# Film thickness grown through random monolayer defects: limits and scaling

## Premises

- A flat oxide carries a passivating monolayer of vanishing thickness. Its point defects are Poisson distributed with density $n$ per area.
- Growth starts at every defect in the first cycle; no nuclei form later or move.
- Each exposed film surface advances along its normal by $g$ per cycle. After $N$ cycles ($N$ treated as continuous) the film is a union of hemispheres of radius $R=gN$.
- An unpassivated surface grows a flat film of thickness $R$, the growth front.
- The mean thickness $h$ is the deposited volume per substrate area.

The setting is ruthenium on silane-passivated silicon dioxide after 500 cycles, with assumed values $g$ = 0.05 nm and $n$ = 10¹⁰ cm⁻². Thus $R$ = 25 nm. All numbers below belong to this model.

## Dimensional analysis

The geometry contains two lengths, $R$ and $\ell=(\pi n)^{-1/2}$. Hence

$$h=\ell f(u),\qquad u=\frac{R}{\ell}=gN\sqrt{\pi n}.$$

Here $u^2$ is the mean number of defects within a distance $R$ of a point. In the setting $\ell$ = 56.4 nm and $u$ = 0.443. Putting $u=1$ with the other two parameters fixed gives each parameter its scale:

- $N_c=\ell/g$ = 1130 cycles;
- $g_c=\ell/N$ = 0.113 nm;
- $n_c=1/(\pi R^2)$ = 5.09 × 10¹⁰ cm⁻².

## Mean thickness

A point at height $z<R$ is empty if no defect lies within $\sqrt{R^2-z^2}$ of its foot. This has Poisson probability $e^{-\pi n(R^2-z^2)}$; at $z=0$ it gives the bare fraction $e^{-u^2}$. Integrating the filled fraction over height, with $t=z/\ell$,

$$h=\int_0^R\left[1-e^{-\pi n(R^2-z^2)}\right]dz=R-\frac{F(u)}{\sqrt{\pi n}},\tag{1}$$

where $F(u)=e^{-u^2}\int_0^u e^{t^2}dt$ is Dawson's integral. So $f=u-F$, and the film lags the front by $\ell F$. Differentiation gives

$$F'=1-2uF,\qquad f'=2uF.\tag{2}$$

## Small $N$, $g$ or $n$: separate islands

For $u\ll1$, put $y=z/R$ and expand the exponential:

$$\frac hR=\int_0^1\left[1-e^{-u^2(1-y^2)}\right]dy=\frac23u^2-\frac4{15}u^4+O(u^6).\tag{3}$$

In the original parameters,

$$h=\frac23\pi n g^3N^3\left[1-\frac25\pi n g^2N^2+O(u^4)\right].\tag{4}$$

The leading term is $n$ times the volume of a hemisphere. The correction removes the volume counted twice where pairs overlap.

## Large $N$, $g$ or $n$: merged film

For $u\gg1$, substitute $t=u\sqrt{1-w}$ in $F$. Watson's lemma permits termwise integration of $(1-w)^{-1/2}=1+w/2+3w^2/8+\dots$ and gives the asymptotic series

$$F=\frac u2\int_0^1\frac{e^{-u^2w}}{\sqrt{1-w}}\,dw\sim\frac1{2u}+\frac1{4u^3}+\frac3{8u^5}+\dots$$

Therefore

$$h=gN-\frac1{2\pi n gN}\left[1+\frac1{2\pi n g^2N^2}+O(u^{-4})\right].\tag{5}$$

The leading lag has a geometric origin. The distance $r$ to the nearest defect has probability density $2\pi nr\,e^{-\pi nr^2}$, so $\langle r^2\rangle=\ell^2$. The local height is $\sqrt{R^2-r^2}\approx R-r^2/(2R)$, which on average trails the front by $1/(2\pi nR)$.

The number of cycles $N$ is varied in the figure, which compares the mean thickness (1) with the leading terms of (4) and (5) on logarithmic axes, at fixed $g$ = 0.05 nm and $n$ = 10¹⁰ cm⁻². The thickness first grows as $N^3$, like separate hemispheres, and then bends over to approach the front $gN$. It stays below both leading terms, which cross at $N$ = 1380 cycles.

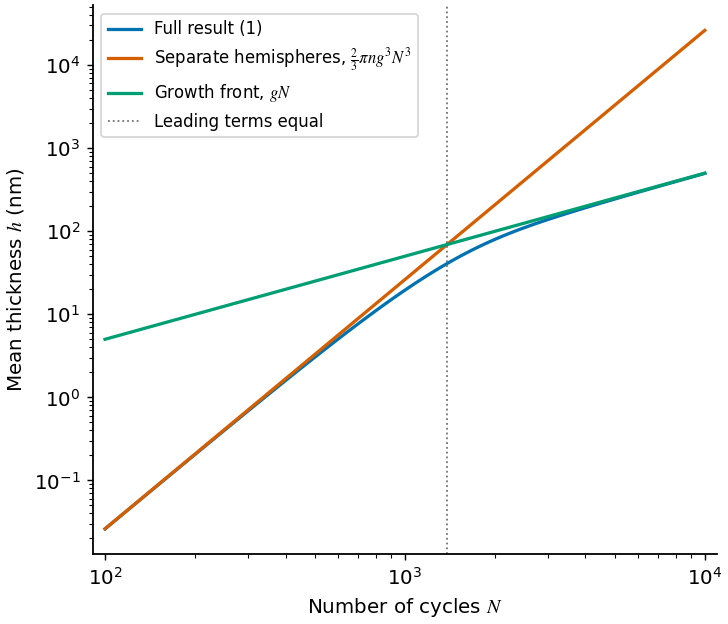

## Exponents and crossovers

By (2), the local exponent in $N$, and equally in $g$, is

$$m=\frac{\partial\ln h}{\partial\ln N}=\frac{2u^2F}{u-F}.$$

Since $\ell\propto n^{-1/2}$, the exponent in $n$ is $(m-1)/2$. Equations (4) and (5) give:

| Quantity | $u\ll1$ | $u\gg1$ |
|---|---|---|
| Exponent in $N$ or $g$ | $3-\frac45u^2$ | $1+u^{-2}$ |
| Exponent in $n$ | $1-\frac25u^2$ | $\frac12u^{-2}$ |
| Rate $g^{-1}\,dh/dN$ | $2u^2-\frac43u^4$ | $1+\frac12u^{-2}$ |

At fixed $n$ and $g$, the lag $\ell F$ as a function of $N$ is stationary where $2uF=1$. There $F''=-2F<0$, so this point is its single maximum, of height 0.541 $\ell$. Beyond it the rate $dh/dN=2guF$ exceeds $g$, peaking at 1.28 $g$. The reason is that $2uF$ equals the exposed film area per substrate area, the mean of $R/\sqrt{R^2-r^2}$ with bare points counted as zero.

A crossover at a given $u$ lies at $N=uN_c$ for the assumed density, or at $n=u^2n_c$ for 500 cycles:

| Crossover | Condition | $u$ | $N$ | $n$ (cm⁻²) |
|---|---|---|---|---|
| Half coverage | $u^2=\ln2$ | 0.833 | 939 | 3.53 × 10¹⁰ |
| Largest lag in $N$ (fixed $n$, $g$) | $2uF=1$ | 0.924 | 1040 | 4.35 × 10¹⁰ |
| Leading terms equal | $\frac23u^3=u$ | 1.22 | 1380 | 7.64 × 10¹⁰ |
| Exponent $m=2$ | $(1+u^2)F=u$ | 1.30 | 1470 | 8.62 × 10¹⁰ |
| Largest rate | $(2u^2-1)F=u$ | 1.50 | 1690 | 1.15 × 10¹¹ |

## Numbers after 500 cycles

The setting lies below all five crossovers. Its mean thickness is $h$ = 3.03 nm, against 3.27 nm for hemispheres counted without overlap, and $m$ = 2.85. For four assumed densities, with (4) and (5) kept through their first corrections:

| $n$ (cm⁻²) | $u$ | Bare fraction | $h$ from (1), nm | From (4), nm | From (5), nm |
|---|---|---|---|---|---|
| 10⁹ | 0.140 | 0.981 | 0.3247 | 0.3247 | – |
| 10¹⁰ | 0.443 | 0.822 | 3.029 | 3.015 | – |
| 10¹¹ | 1.40 | 0.140 | 16.86 | 7.023 | 17.01 |
| 10¹² | 4.43 | 2.97 × 10⁻⁹ | 24.35 | – | 24.35 |

The integral in (3) increases with $u$, so a tolerance $h/R\le q$ sets an upper bound $u_q$. Inverting (3) for small $q$,

$$\pi n g^2N^2\le u_q^2=\frac32q\left[1+\frac35q+O(q^2)\right].$$

For $q$ = 0.01, solving (1) gives $u_q$ = 0.123. This requires $n$ at or below 7.69 × 10⁸ cm⁻² for 500 cycles, or at most 138 cycles at $n$ = 10¹⁰ cm⁻². At fixed $q$, doubling the wanted thickness $R$ requires a quarter of the defect density.